# SO(5) structure of the spin-3/2 operators

## Premises and conventions

**P1 (spin).** Spin operators are in units of $\hbar$, so $[J_x,J_y]=iJ_z$ and cyclically, and $\mathbf J^2=15/4$. The basis $|m\rangle$ is ordered $m=3/2,\,1/2,\,-1/2,\,-3/2$. With Condon–Shortley phases, $J_+=J_x+iJ_y$ has the entries $\sqrt3,\,2,\,\sqrt3$ on its first superdiagonal and zeros elsewhere, and $J_-=J_+^\dagger$. The $\sigma_i$ are the Pauli matrices, and the left factor of a Kronecker product labels the $2\times2$ blocks.

**P2 (time reversal).** Time reversal is an antiunitary operator $\Theta$ with $\Theta\mathbf J\Theta^{-1}=-\mathbf J$.

**P3 (contact interaction).** Space is divided into cells of volume $v$. Each cell carries one orbital with four fermion operators $c_\alpha$, one for each $m$, obeying $\{c_\alpha,c_\beta^\dagger\}=\delta_{\alpha\beta}$. An s-wave contact interaction is a sum over cells of one and the same Hermitian two-body operator $H_{\rm int}$, which acts within a cell, conserves particle number and is invariant under spin rotations.

Indices $a,b,c,d$ run from 1 to 5, and sums are written out. Sp(4) denotes the compact symplectic group of $4\times4$ matrices.

## Step 1. The sixteen operators sorted by rank

The operators on the spin space are the $4\times4$ matrices, a space of dimension 16. Rotations act on a matrix $X$ through the commutators $[J_i,X]$. The Clebsch–Gordan series gives

$$\tfrac32\otimes\tfrac32=0\oplus1\oplus2\oplus3,\qquad 16=1+3+5+7. \tag{1}$$

Each rank $k$ occurs once: the identity, three dipoles, five quadrupoles and seven octupoles. A matrix of rank $k$ in this sense obeys

$$\sum_i[J_i,[J_i,X]]=k(k+1)X .$$

The map on the left is Hermitian for the inner product $\operatorname{tr}(X^\dagger Y)$, so different ranks are orthogonal.

The matrix $J_+^k$ is nonzero for $k\le3$, commutes with $J_+$ and satisfies $[J_z,J_+^k]=kJ_+^k$. It is therefore the highest component of rank $k$. Repeated commutators with $J_-$ produce the other components.

## Step 2. Time-reversal parity of each rank

Define the real matrix

$$R=\sigma_x\otimes(-i\sigma_y)=\begin{pmatrix}0&0&0&-1\\0&0&1&0\\0&-1&0&0\\1&0&0&0\end{pmatrix},\qquad R^T=R^{-1}=-R. \tag{2}$$

It acts as $R|m\rangle=(-1)^{3/2-m}|-m\rangle$. Hence $RJ_zR^{-1}=-J_z$ and $RJ_\pm R^{-1}=-J_\mp$. Since $J_z^T=J_z$ and $J_\pm^T=J_\mp$, it follows that $RJ_i^TR^{-1}=-J_i$. A Hermitian matrix has $X^T=X^*$, so $\Theta=RK$, with $K$ complex conjugation, satisfies P2.

Introduce the linear map

$$\tilde X=RX^TR^{-1}. \tag{3}$$

For Hermitian $X$ it equals $\Theta X\Theta^{-1}$. Call $X$ time-even if $\tilde X=X$ and time-odd if $\tilde X=-X$. Transposition reverses products, so $\widetilde{XY}=\tilde Y\tilde X$. With $\tilde J_i=-J_i$ this gives

$$\widetilde{J_+^k}=(-1)^kJ_+^k,\qquad \widetilde{[J_-,X]}=[\tilde X,-J_-]=[J_-,\tilde X].$$

The first relation fixes the sign of the highest component, and the second carries that sign to all components. Thus

$$\tilde X=(-1)^kX\quad\text{for rank }k. \tag{4}$$

The time-even matrices form a space of dimension $1+5=6$. The time-odd matrices form a space of dimension $3+7=10$.

## Step 3. The quadrupoles form a Clifford algebra

The rank-2 components are proportional to $J_+^2$, $\{J_z,J_+\}$, $J_z^2-5/4$ and the adjoints of the first two. The matrix elements of P1 give

$$J_+^2=\sqrt3\,(\sigma_x+i\sigma_y)\otimes1,\qquad \{J_z,J_+\}=\sqrt3\,\sigma_z\otimes(\sigma_x+i\sigma_y),$$

and $J_z^2-5/4=\operatorname{diag}(1,-1,-1,1)$. Separating Hermitian and anti-Hermitian parts yields five Hermitian quadrupoles:

$$\begin{aligned}
\Gamma_1&=\{J_y,J_z\}/\sqrt3=\sigma_z\otimes\sigma_y,\\
\Gamma_2&=\{J_z,J_x\}/\sqrt3=\sigma_z\otimes\sigma_x,\\
\Gamma_3&=\{J_x,J_y\}/\sqrt3=\sigma_y\otimes1,\\
\Gamma_4&=(J_x^2-J_y^2)/\sqrt3=\sigma_x\otimes1,\\
\Gamma_5&=J_z^2-5/4=\sigma_z\otimes\sigma_z .
\end{aligned} \tag{5}$$

Each squares to the identity. The matrices $\Gamma_1,\Gamma_2,\Gamma_5$ share their left factor and have anticommuting right factors. In every other pair the left factors anticommute and the right factors commute. Therefore

$$\{\Gamma_a,\Gamma_b\}=2\delta_{ab}. \tag{6}$$

By (4), all five are time-even.

## Step 4. The ten commutators are the dipoles and octupoles

Define the Hermitian matrices

$$\Gamma_{ab}=\frac{1}{2i}[\Gamma_a,\Gamma_b]=-\Gamma_{ba},$$

which equal $-i\Gamma_a\Gamma_b$ for $a\ne b$. The map (3) reverses the order of the two time-even factors, so $\tilde\Gamma_{ab}=-\Gamma_{ab}$.

**Independence.** A product of two or four distinct $\Gamma_a$ is traceless, because moving the first factor to the end changes the sign of the product and leaves the trace unchanged. A product of one or three distinct $\Gamma_a$ is traceless, because conjugation with a $\Gamma_b$ absent from the product changes its sign.

The product of two different members of the set $\{1,\Gamma_a,\Gamma_{ab}\ (a<b)\}$ is, up to a phase, a product of one to four distinct $\Gamma_a$. Each member squares to the identity. Any two members $X,Y$ therefore obey

$$\operatorname{tr}(XY)=4\delta_{XY}. \tag{7}$$

The set is an orthogonal basis with $1+5+10=16$ elements. The ten $\Gamma_{ab}$ are independent and time-odd, so they span the time-odd space, which consists of the three dipoles and seven octupoles.

**Explicit form.** Multiplying the matrices (5) gives

$$\begin{aligned}
\Gamma_{12}&=-1\otimes\sigma_z, & \Gamma_{13}&=-\sigma_x\otimes\sigma_y,\\
\Gamma_{14}&=\sigma_y\otimes\sigma_y, & \Gamma_{15}&=1\otimes\sigma_x,\\
\Gamma_{23}&=-\sigma_x\otimes\sigma_x, & \Gamma_{24}&=\sigma_y\otimes\sigma_x,\\
\Gamma_{25}&=-1\otimes\sigma_y, & \Gamma_{34}&=-\sigma_z\otimes1,\\
\Gamma_{35}&=\sigma_x\otimes\sigma_z, & \Gamma_{45}&=-\sigma_y\otimes\sigma_z .
\end{aligned}$$

Comparison with the spin matrices of P1 identifies the dipoles:

$$\begin{aligned}
J_x&=\tfrac12(\sqrt3\,\Gamma_{15}+\Gamma_{14}-\Gamma_{23}),\\
J_y&=\tfrac12(-\sqrt3\,\Gamma_{25}+\Gamma_{13}+\Gamma_{24}),\\
J_z&=-\Gamma_{34}-\tfrac12\Gamma_{12}.
\end{aligned} \tag{8}$$

The octupoles are the orthogonal complement of (8) in the time-odd space. By (7), they are spanned by

$$\begin{gathered}
\Gamma_{35},\quad \Gamma_{45},\quad \Gamma_{34}-2\Gamma_{12},\quad \Gamma_{14}+\Gamma_{23},\quad \Gamma_{13}-\Gamma_{24},\\
2\Gamma_{15}-\sqrt3\,(\Gamma_{14}-\Gamma_{23}),\quad 2\Gamma_{25}+\sqrt3\,(\Gamma_{13}+\Gamma_{24}).
\end{gathered} \tag{9}$$

## Step 5. The time-odd operators generate Sp(4), which covers SO(5)

Put $L_{ab}=\Gamma_{ab}/2$. The identity $[AB,C]=A\{B,C\}-\{A,C\}B$ and (6) give

$$[L_{ab},\Gamma_c]=i(\delta_{ac}\Gamma_b-\delta_{bc}\Gamma_a). \tag{10}$$

Applying (10) to each factor in $L_{cd}=[\Gamma_c,\Gamma_d]/(4i)$ gives

$$[L_{ab},L_{cd}]=i(\delta_{ac}L_{bd}-\delta_{ad}L_{bc}-\delta_{bc}L_{ad}+\delta_{bd}L_{ac}). \tag{11}$$

These are the commutation relations of the rotation generators in five dimensions, and (10) states that the $\Gamma_a$ form a vector.

The group Sp(4) is the connected group of unitary matrices $W$ that preserve the antisymmetric form $R$. By (3), $WRW^T=W\tilde WR$, so its defining condition is

$$WRW^T=R\quad\Longleftrightarrow\quad\tilde W=W^\dagger. \tag{12}$$

For $W=e^{-i\theta X}$ with Hermitian $X$, one has $\tilde W=e^{-i\theta\tilde X}$. Condition (12) holds for all $\theta$ if and only if $\tilde X=-X$. The generators of Sp(4) are thus the ten $L_{ab}$. By (8), the spin rotations form a subgroup.

For $a\ne b$, take $W=e^{-i\theta L_{ab}}=\cos(\theta/2)-i\Gamma_{ab}\sin(\theta/2)$. Equation (6) gives

$$\begin{aligned}
W\Gamma_aW^\dagger&=\Gamma_a\cos\theta+\Gamma_b\sin\theta,\\
W\Gamma_bW^\dagger&=\Gamma_b\cos\theta-\Gamma_a\sin\theta,
\end{aligned} \tag{13}$$

with the other three quadrupoles unchanged. Products of these matrices make up Sp(4), and products of plane rotations make up SO(5). Hence every $W$ in Sp(4) acts as

$$W\Gamma_aW^\dagger=\sum_b\Gamma_bO_{ba},\qquad O\in\mathrm{SO}(5), \tag{14}$$

and every $O$ occurs. If $O$ is the identity, $W$ commutes with all sixteen basis matrices and is a multiple of the identity. Condition (12) then leaves $W=\pm1$. Therefore $\mathrm{SO}(5)\cong\mathrm{Sp}(4)/\{\pm1\}$.

## Step 6. Singlet and quintet pairs

A pair in one cell is created by

$$B^\dagger(M)=\tfrac12\sum_{\alpha\beta}c_\alpha^\dagger M_{\alpha\beta}c_\beta^\dagger .$$

The symmetric part of $M$ drops out because the $c_\alpha^\dagger$ anticommute. For antisymmetric $M$ and $M'$, the two contractions contribute equally, and

$$\langle0|B(M)B^\dagger(M')|0\rangle=\tfrac12\operatorname{tr}(M^\dagger M'). \tag{15}$$

Write $M=XR$. Equations (2) and (3) give $(XR)^T=-RX^T=-\tilde XR$. Thus $XR$ is antisymmetric if and only if $X$ is time-even. The six time-even basis matrices supply the six pair operators

$$P_0^\dagger=\frac{1}{\sqrt2}B^\dagger(R),\qquad P_a^\dagger=\frac{1}{\sqrt2}B^\dagger(\Gamma_aR). \tag{16}$$

By (7) and (15), they create orthonormal states. Two fermions in four modes have $\binom42=6$ states, so these states are a basis.

Any unitary $W$ acts on Fock space through an operator $\hat W$ that leaves the vacuum fixed and obeys $\hat Wc_\alpha^\dagger\hat W^\dagger=\sum_\beta c_\beta^\dagger W_{\beta\alpha}$. It sends $M$ to $WMW^T$, so

$$\hat WB^\dagger(XR)\hat W^\dagger=B^\dagger(WX\tilde WR). \tag{17}$$

For $W$ in Sp(4), insert $\tilde W=W^\dagger$ and use (14):

$$\hat WP_0^\dagger\hat W^\dagger=P_0^\dagger,\qquad \hat WP_a^\dagger\hat W^\dagger=\sum_bP_b^\dagger O_{ba}. \tag{18}$$

Under the subgroup of spin rotations, the pair built from $X$ transforms like $X$ itself. Hence $P_0^\dagger$ has total spin $S=0$ and the $P_a^\dagger$ have $S=2$. **The singlet is an SO(5) scalar, and the quintet is an SO(5) vector.**

## Step 7. The contact interaction is SO(5) invariant

A number-conserving two-body operator is fixed by its matrix in the two-particle space. That space contains $S=0$ once and $S=2$ once. By P3 and Schur's lemma, the matrix is a real number $U_0$ on the singlet and a real number $U_2$ on the quintet, with no elements between them. The general contact interaction is therefore

$$H_{\rm int}=U_0P_0^\dagger P_0+U_2\sum_aP_a^\dagger P_a. \tag{19}$$

The first term is invariant by (18). Since $O$ is real and orthogonal, the sum in the second term transforms into

$$\sum_{a,b,c}O_{ba}O_{ca}P_b^\dagger P_c=\sum_bP_b^\dagger P_b .$$

Consequently

$$\hat WH_{\rm int}\hat W^\dagger=H_{\rm int}\quad\text{for all }W\in\mathrm{Sp}(4)\text{ and all }U_0,U_2. \tag{20}$$

This is an operator identity and holds for every occupation of the cell. Invariance under the three dipole generators has forced invariance under the seven octupole generators.

## Step 8. SU(4) invariance

Let $\hat N=\sum_\alpha c_\alpha^\dagger c_\alpha$. Both $P_0^\dagger P_0+\sum_aP_a^\dagger P_a$ and $\hat N(\hat N-1)/2$ are two-body operators that act as the identity on the two-particle space, so they are equal. Equation (19) becomes

$$H_{\rm int}=\frac{U_2}{2}\hat N(\hat N-1)+(U_0-U_2)P_0^\dagger P_0. \tag{21}$$

**Sufficiency.** For $U_0=U_2$ the interaction depends on $\hat N$ alone, and every $\hat W$ leaves $\hat N$ unchanged. The interaction is then SU(4) invariant.

**Necessity.** The fifteen generators of SU(4) are the ten $\Gamma_{ab}$ and the five $\Gamma_a$. Take $W=e^{-i\theta\Gamma_a/2}$. Here $\tilde W=W$, so $W\tilde W=\cos\theta-i\Gamma_a\sin\theta$, and (17) gives

$$\hat WP_0^\dagger\hat W^\dagger=P_0^\dagger\cos\theta-iP_a^\dagger\sin\theta. \tag{22}$$

At $\theta=\pi/2$ this turns a state of energy $U_0$ into a state of energy $U_2$. Invariance requires the two energies to be equal.

## Result

Under P1 and P2, the sixteen spin-3/2 operators split into the identity, five time-even quadrupoles $\Gamma_a$, and ten time-odd $\Gamma_{ab}$. The last span three dipoles and seven octupoles and generate Sp(4), the double cover of SO(5). Under P3, the singlet and quintet pairs are an SO(5) scalar and vector. Every such contact interaction is SO(5) invariant, and it is SU(4) invariant if and only if $U_0=U_2$.

The full Hamiltonian shares these symmetries, with the same $W$ in every cell, when its one-body part is spin independent. By (14), an added one-body term $\sum_ah_a\Gamma_a$ with a fixed real vector $\mathbf h\ne0$ reduces SO(5) to the SO(4) that leaves $\mathbf h$ fixed.

## Numerical illustration: quintet pairing of j = 3/2 carriers

**Model.** Consider a model doped semiconductor whose $j=3/2$ carriers occupy a fourfold degenerate parabolic band, $\xi_k=\hbar^2k^2/(2m^*)-E_F$. Treat it in BCS mean-field theory at zero temperature and fixed chemical potential $E_F$. The interaction is retained for pairs of zero total momentum in the shell $|\xi_k|<E_c$, where the density of states is taken as constant. For carrier density $n$, the Fermi wave number and the density of states per volume and spin component are

$$k_F=\left(\frac{3\pi^2n}{2}\right)^{1/3},\qquad N_0=\frac{m^*k_F}{2\pi^2\hbar^2}.$$

Put $g_S=U_Sv$, and let both couplings be negative. In a volume $V$, the Fourier transform of (19) gives the pairing interaction

$$\frac{g_0}{V}b_0^\dagger b_0+\frac{g_2}{V}\sum_ab_a^\dagger b_a,\qquad b_a^\dagger=\frac{1}{2\sqrt2}\sum_{\mathbf k,\alpha,\beta}c_{\mathbf k\alpha}^\dagger(\Gamma_aR)_{\alpha\beta}c_{-\mathbf k\beta}^\dagger,$$

where $b_0^\dagger$ has $R$ in place of $\Gamma_aR$. All momentum sums run over the shell.

**Mean field.** Seek a solution with $\langle b_0\rangle=0$ and $\langle b_a\rangle=\sqrt2\,V\Delta\,u_a/g_2$, where $\Delta>0$ and $\mathbf u$ is a real unit vector in five dimensions. Let $\Psi_{\mathbf k}$ be the column of the four $c_{\mathbf k\alpha}$ followed by the four $c_{-\mathbf k\alpha}^\dagger$. Decoupling each $b^\dagger b$ gives

$$H_{\rm MF}=\frac12\sum_{\mathbf k}\Psi_{\mathbf k}^\dagger\mathcal H_k\Psi_{\mathbf k}+2\sum_{\mathbf k}\xi_k+\frac{2V\Delta^2}{|g_2|},$$

$$\mathcal H_k=\begin{pmatrix}\xi_k&D\\D^\dagger&-\xi_k\end{pmatrix},\qquad D=\Delta\sum_au_a\Gamma_aR .$$

By (6), $DD^\dagger=D^\dagger D=\Delta^2$. Hence $\mathcal H_k^2=E_k^2$ with $E_k=\sqrt{\xi_k^2+\Delta^2}$. Since $\mathcal H_k$ is traceless, the eigenvalues $\pm E_k$ are each fourfold.

**Gap.** In the ground state $\langle\Psi_{\mathbf k}\Psi_{\mathbf k}^\dagger\rangle=(1+\mathcal H_k/E_k)/2$, so $\langle c_{-\mathbf k\beta}c_{\mathbf k\alpha}\rangle=-D_{\alpha\beta}/(2E_k)$. Equation (7) then gives $\langle b_0\rangle=0$ and $\langle b_a\rangle=-u_a\Delta\sum_{\mathbf k}1/(\sqrt2E_k)$. With $\lambda_2=|g_2|N_0$, self-consistency requires

$$1=\frac{\lambda_2}{2}\int_{-E_c}^{E_c}\frac{d\xi}{\sqrt{\xi^2+\Delta^2}}=\lambda_2\operatorname{arsinh}\frac{E_c}{\Delta},\qquad \Delta_2=\frac{E_c}{\sinh(1/\lambda_2)}. \tag{23}$$

**Energy.** The ground-state value of $H_{\rm MF}$ per volume, measured from the unpaired state, is

$$\varepsilon=\frac{2\Delta^2}{|g_2|}-2N_0\int_{-E_c}^{E_c}\left(\sqrt{\xi^2+\Delta^2}-|\xi|\right)d\xi .$$

The integral equals $E_c\sqrt{E_c^2+\Delta^2}-E_c^2+\Delta^2\operatorname{arsinh}(E_c/\Delta)$. By (23), its last term cancels the first term of $\varepsilon$, and $\sqrt{E_c^2+\Delta_2^2}=E_c\coth(1/\lambda_2)$. This leaves

$$\varepsilon_2=-\frac{4N_0E_c^2}{e^{2/\lambda_2}-1}. \tag{24}$$

The singlet solution has $D=\Delta R$, which also obeys $DD^\dagger=\Delta^2$. Its gap $\Delta_0$ and energy $\varepsilon_0$ follow from (23) and (24) with $\lambda_0=|g_0|N_0$ in place of $\lambda_2$.

**Numbers.** The assumed parameters of the model are $m^*/m_e$ = 0.5, $n$ = 10²⁰ cm⁻³, $E_c$ = 10 meV, $g_2$ = −0.6 eV nm³ and $g_0$ = −0.4 eV nm³. They give $k_F$ = 1.14 nm⁻¹, $E_F$ = 99.0 meV and $N_0$ = 0.379 eV⁻¹ nm⁻³.

| Solution | $\lambda_S$ | $\Delta_S$ (meV) | $\varepsilon_S$ (J/m³) |
|---|---|---|---|
| Quintet, any real $\mathbf u$ | 0.227 | 0.246 | −3.67 |
| Singlet | 0.152 | 0.0272 | −0.0451 |

In this model the quintet solutions lie below the singlet solution, with a condensation energy 81.4 times as large.

Equation (24) gives the condensation energies $-\varepsilon_S$, plotted against $g_2/g_0$ at fixed $g_0$ = −0.4 eV nm³, $E_c$ = 10 meV and $N_0$ = 0.379 eV⁻¹ nm⁻³. The quintet curve, common to every real $\mathbf u$, crosses the singlet line at $g_2=g_0$, where the interaction is SU(4) invariant by Step 8. The singlet has the larger condensation energy to the left of this point and the quintet to the right, where the assumed ratio $g_2/g_0$ = 1.5 lies.

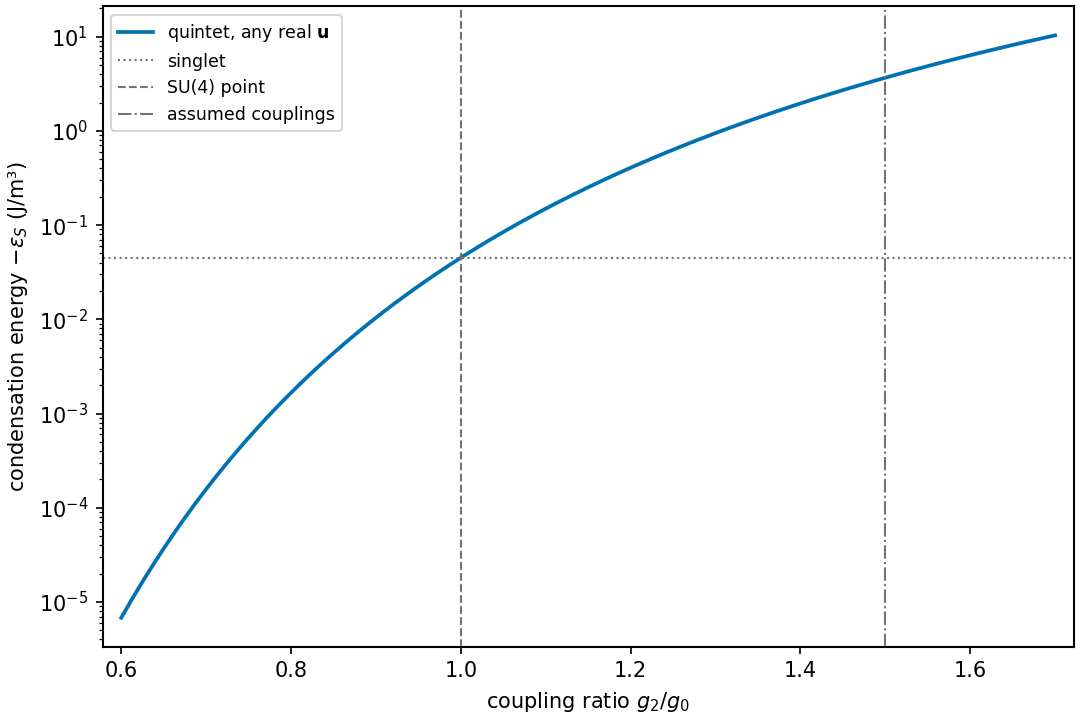

**Meaning of the degeneracy.** Write $\sum_au_a\Gamma_a=\sum_{ij}Q_{ij}J_iJ_j$ with $Q$ real, symmetric and traceless. The biaxial state $\Gamma_4R$ has $Q=\operatorname{diag}(1,-1,0)/\sqrt3$, and the uniaxial state $\Gamma_5R$ has $Q=\operatorname{diag}(-1,-1,2)/3$. A spatial rotation preserves the eigenvalues of $Q$, so no spatial rotation connects the two states. By (13) and (18), the SO(5) rotation $e^{-i\pi L_{45}/2}$, whose generator is an octupole by (9), carries the first into the second. The two states therefore share the gap of 0.246 meV and the energy density of −3.67 J/m³ as a consequence of the SO(5) symmetry.